\section*{Hole-limited recession of a heavily doped nitride wafer}

\subsection*{Question}

An n-type wafer of formula GaN dissolves under light in an electrolyte. Depth $x$ is measured from the surface into the wafer, and a hole flux towards the surface counts as positive. The premises are:

\begin{itemize}
\item A monochromatic photon flux $P$, counted after reflection, enters a wafer thick enough to absorb all of it. Each absorbed photon makes one hole, so the generation rate per volume is $g(x)=P\alpha e^{-\alpha x}$ with absorption coefficient $\alpha$.
\item The layer $0<x<W$ is fully depleted. Every hole made there or entering it from below reaches the surface.
\item For $x>W$ the wafer is neutral. Holes diffuse with coefficient $D$ and recombine with lifetime $\tau$; the diffusion length is $L_p=\sqrt{D\tau}$. The thermal hole density is set to zero, and $p(W)=0$.
\item The hole profile is steady and is computed for a surface at rest.
\item Holes that reach the surface are all used in dissolution, $z$ per formula unit, and there is no dissolution without holes.
\end{itemize}

The assumed surface reaction is
\begin{equation}
\mathrm{GaN}+3\,\mathrm{h}^+\longrightarrow \mathrm{Ga}^{3+}+\tfrac12\,\mathrm{N}_2 ,
\end{equation}
so $z=$ 3.

Data: donor density $N_D=$ 0.01 nm$^{-3}$ and $P=$ 100 nm$^{-2}$\,s$^{-1}$ are given. The model parameters are assumed: relative permittivity $\varepsilon_r=$ 9, band bending $\phi=$ 1 V, $\alpha=$ 0.01 nm$^{-1}$, $L_p=$ 50 nm and mass density $\rho=$ 6 g\,cm$^{-3}$. The atomic masses are 69.723 amu for Ga and 14.007 amu for N. All numerical results are those of this model wafer.

\begin{enumerate}
\item[(a)] Find the depletion width. \hfill [3]
\item[(b)] Solve the neutral region with the smallest possible number of decaying exponentials. \hfill [7]
\item[(c)] Obtain the collected fraction and the recession rate. \hfill [4]
\item[(d)] Compare the model with the collection law for an arbitrary generation profile. \hfill [5]
\item[(e)] Evaluate the rate and examine the limit of a narrow depletion layer. \hfill [6]
\item[(f)] A raised area receives the flux $P$ and a neighbouring recess the fraction $f=$ 0.5 of it. Find the time to remove a step of height $h=$ 50 nm. \hfill [3]
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Depletion width.}
The charge density in the depleted layer is $qN_D$, with $q$ the elementary charge, and the field vanishes at $x=W$. The magnitude of the field is therefore $qN_D(W-x)/(\varepsilon_r\varepsilon_0)$. Its integral over the layer is the band bending in volts:
\begin{equation}
\phi=\frac{qN_DW^2}{2\varepsilon_r\varepsilon_0},
\qquad
W=\sqrt{\frac{2\varepsilon_r\varepsilon_0\phi}{qN_D}} .
\end{equation}
The data give $W=$ 9.97 nm.

\paragraph{(b) Two exponentials.}
The flux that survives to the edge of the depleted layer is $P_W=Pe^{-\alpha W}$. In the neutral region
\begin{equation}
D\frac{d^2p}{dx^2}-\frac{p}{\tau}+P\alpha e^{-\alpha x}=0 .
\end{equation}
Introduce the pure numbers
\begin{equation}
s=\frac{x-W}{L_p},\qquad a=\alpha L_p,\qquad u=\frac{Dp}{P_WL_p}.
\end{equation}
Each term then carries the factor $P_W/L_p$, and division by it leaves
\begin{equation}
u''-u+a\,e^{-as}=0,\qquad u(0)=0,\qquad u(\infty)=0 .
\end{equation}

One exponential $Ce^{-ks}$ is not enough. The condition $u(0)=0$ forces $C=0$, and $u=0$ contradicts the nonzero source. Two exponentials suffice. Take, for $a\neq1$,
\begin{equation}
u=c_1e^{-as}+c_2e^{-s}.
\end{equation}
The second function solves the equation without source. The differential equation and the edge condition become
\begin{equation}
\begin{pmatrix}1-a^2&0\\1&1\end{pmatrix}
\begin{pmatrix}c_1\\c_2\end{pmatrix}
=\begin{pmatrix}a\\0\end{pmatrix},
\qquad
c_1=-c_2=\frac{a}{1-a^2}.
\end{equation}
Hence
\begin{equation}
u(s)=\frac{a}{1-a^2}\left(e^{-as}-e^{-s}\right).
\end{equation}
The hole flux into the depleted layer is $D\,p'(W)=P_W\,u'(0)$, with
\begin{equation}
u'(0)=\frac{a(1-a)}{1-a^2}=\frac{a}{1+a}.
\end{equation}

At $a=1$ the two exponentials coincide. The limit of the solution is $u=\tfrac12 s\,e^{-s}$, which satisfies the equation and has $u'(0)=\tfrac12$. The formula $a/(1+a)$ thus holds for every $a>0$.

For the data, $a=$ 0.500 and $c_1=$ 0.667. The density has its maximum where $u'=0$, that is at
\begin{equation}
s^*=\frac{\ln(1/a)}{1-a}.
\end{equation}
This is a distance of 69.3 nm below the depletion edge. Above this depth holes flow on balance to the surface; below it they flow into the wafer.

\paragraph{(c) Collected fraction and recession rate.}
The depleted layer itself generates $P(1-e^{-\alpha W})$ holes per area and time. Adding the diffusive part gives the collected flux $P\eta$, where
\begin{equation}
\eta=\left(1-e^{-\alpha W}\right)+e^{-\alpha W}\frac{\alpha L_p}{1+\alpha L_p}
=1-\frac{e^{-\alpha W}}{1+\alpha L_p}.
\end{equation}
This is the Gärtner collection law. The subtracted term can be checked by counting lost holes. The recombination rate per area is
\begin{equation}
\int_W^\infty\frac{p}{\tau}\,dx=P_W\int_0^\infty u\,ds
=\frac{P_W\,a}{1-a^2}\left(\frac1a-1\right)=\frac{P_W}{1+a},
\end{equation}
so collected and recombined holes add up to $P$.

One formula unit occupies the volume $M/(\rho N_A)$, with $M$ the molar mass and $N_A$ the Avogadro constant. It needs $z$ holes. The surface therefore recedes at
\begin{equation}
v=\frac{MP}{\rho N_Az}\left[1-\frac{e^{-\alpha W}}{1+\alpha L_p}\right].
\end{equation}

\paragraph{(d) Comparison with the general collection law.}
Let $g(x)$ now be any generation profile for which the integrals below converge and the hole density and its slope stay bounded. Write the scaled source as $G(s)=gL_p/P_W$, where $P_W$ serves as a fixed reference flux. Multiply $u''-u+G=0$ by $e^{-s}$ and integrate:
\begin{equation}
\int_0^\infty e^{-s}(u''-u)\,ds=\Big[e^{-s}(u'+u)\Big]_0^\infty=-u'(0),
\end{equation}
because $u(0)=0$. Hence $u'(0)=\int_0^\infty e^{-s}G\,ds$. In the original variables the total hole flux at the surface is
\begin{equation}
J=\int_0^W g(x)\,dx+\int_W^\infty g(x)\,e^{-(x-W)/L_p}\,dx .
\end{equation}
A hole made at depth $x>W$ is thus collected with probability $e^{-(x-W)/L_p}$. For $g=P\alpha e^{-\alpha x}$ the second integral is
\begin{equation}
P_W\,\frac{\alpha}{\alpha+1/L_p}=P_W\,\frac{\alpha L_p}{1+\alpha L_p},
\end{equation}
which is the flux found in (b). The two-exponential model and the general law agree for all positive $\alpha$, $W$ and $L_p$.

\paragraph{(e) Numbers and the narrow-layer limit.}
The molar mass is $M=$ 83.73 g\,mol$^{-1}$ and the volume per formula unit is 0.0232 nm$^3$. The depleted layer supplies the fraction 0.0949 of the photon flux as holes, and diffusion supplies 0.302. Diffusion gives the larger share. Together $\eta=$ 0.397, and
\begin{equation}
v=0.306\ \mathrm{nm\,s^{-1}} .
\end{equation}
The corresponding photocurrent density is $j=qP\eta=$ 6.35 A\,m$^{-2}$. With the Faraday constant $F=qN_A$, the form $v=Mj/(\rho zF)$ gives the same rate.

For $W\to0$ the collected fraction becomes
\begin{equation}
\eta_0=\frac{\alpha L_p}{1+\alpha L_p}.
\end{equation}
The relative excess at finite width is
\begin{equation}
\frac{\eta-\eta_0}{\eta_0}=\frac{1-e^{-\alpha W}}{\alpha L_p}\le\frac{W}{L_p},
\end{equation}
since $1-e^{-y}\le y$ for $y\ge0$. The depletion layer is therefore narrow, for the purpose of the removal rate, when $W\ll L_p$, whatever the value of $\alpha$. Here the excess is 0.190 and the bound is 0.199.

The table compares the closed form with numerical integration of the general law in (d). The second row has four times the donor density, at unchanged $\phi$, $\alpha$ and $L_p$; the third row is the limit $W\to0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N_D$ (nm$^{-3}$) & $W$ (nm) & $\eta$, two exponentials & $\eta$, general law & $v$ (nm\,s$^{-1}$)\\
\hline
0.01 & 9.97 & 0.3966 & 0.3966 & 0.306\\
0.04 & 4.99 & 0.3658 & 0.3658 & 0.283\\
limit & 0 & 0.3333 & 0.3333 & 0.257\\
\hline
\end{tabular}
\end{center}

Fourfold doping halves $W$ and lowers the rate by 7.78 per cent. The rate stays above its limit $v_0$, which diffusion alone sustains.

The narrow-layer limit in (e) is illustrated by plotting the collected fraction $\eta$ and its two contributions against $N_D$, with $\varepsilon_r=$ 9, $\phi=$ 1 V, $\alpha=$ 0.01 nm$^{-1}$ and $L_p=$ 50 nm held fixed. At the lowest doping shown the depleted layer supplies most of the collected holes. As $N_D$ rises its contribution falls, diffusion takes over, and $\eta$ approaches $\eta_0$ from above.

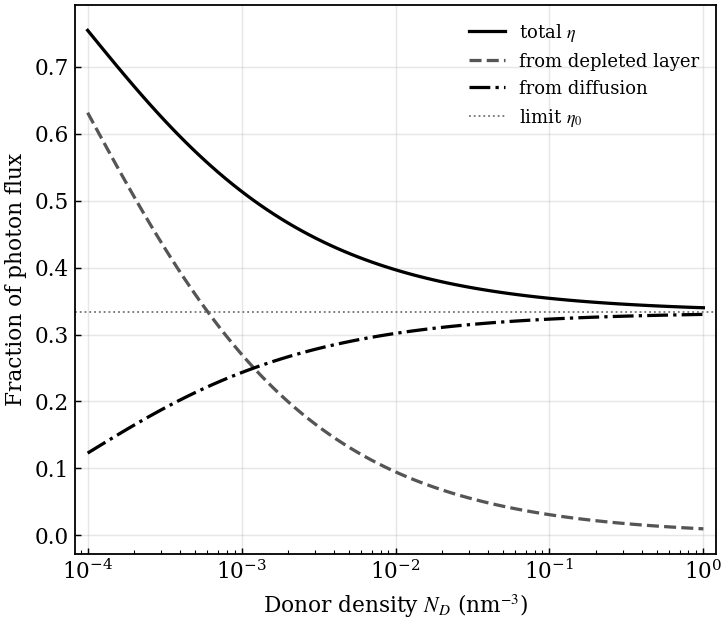

\paragraph{(f) Removal of a step.}
Assume that both areas have the same $W$, $\alpha$ and $L_p$, that $f$ stays constant, and that no holes pass sideways between the areas. The rate is proportional to the local flux, so the raised area recedes at $v$ and the recess at $fv$. The step closes at $(1-f)v$:
\begin{equation}
t=\frac{h}{(1-f)v}.
\end{equation}
This gives $t=$ 326 s. In that time the raised area loses $vt=h/(1-f)=$ 100 nm and the recess loses $fh/(1-f)=$ 50 nm. For fixed $f$ these losses do not depend on $\eta$: better hole collection shortens the process but leaves the material consumed per step unchanged.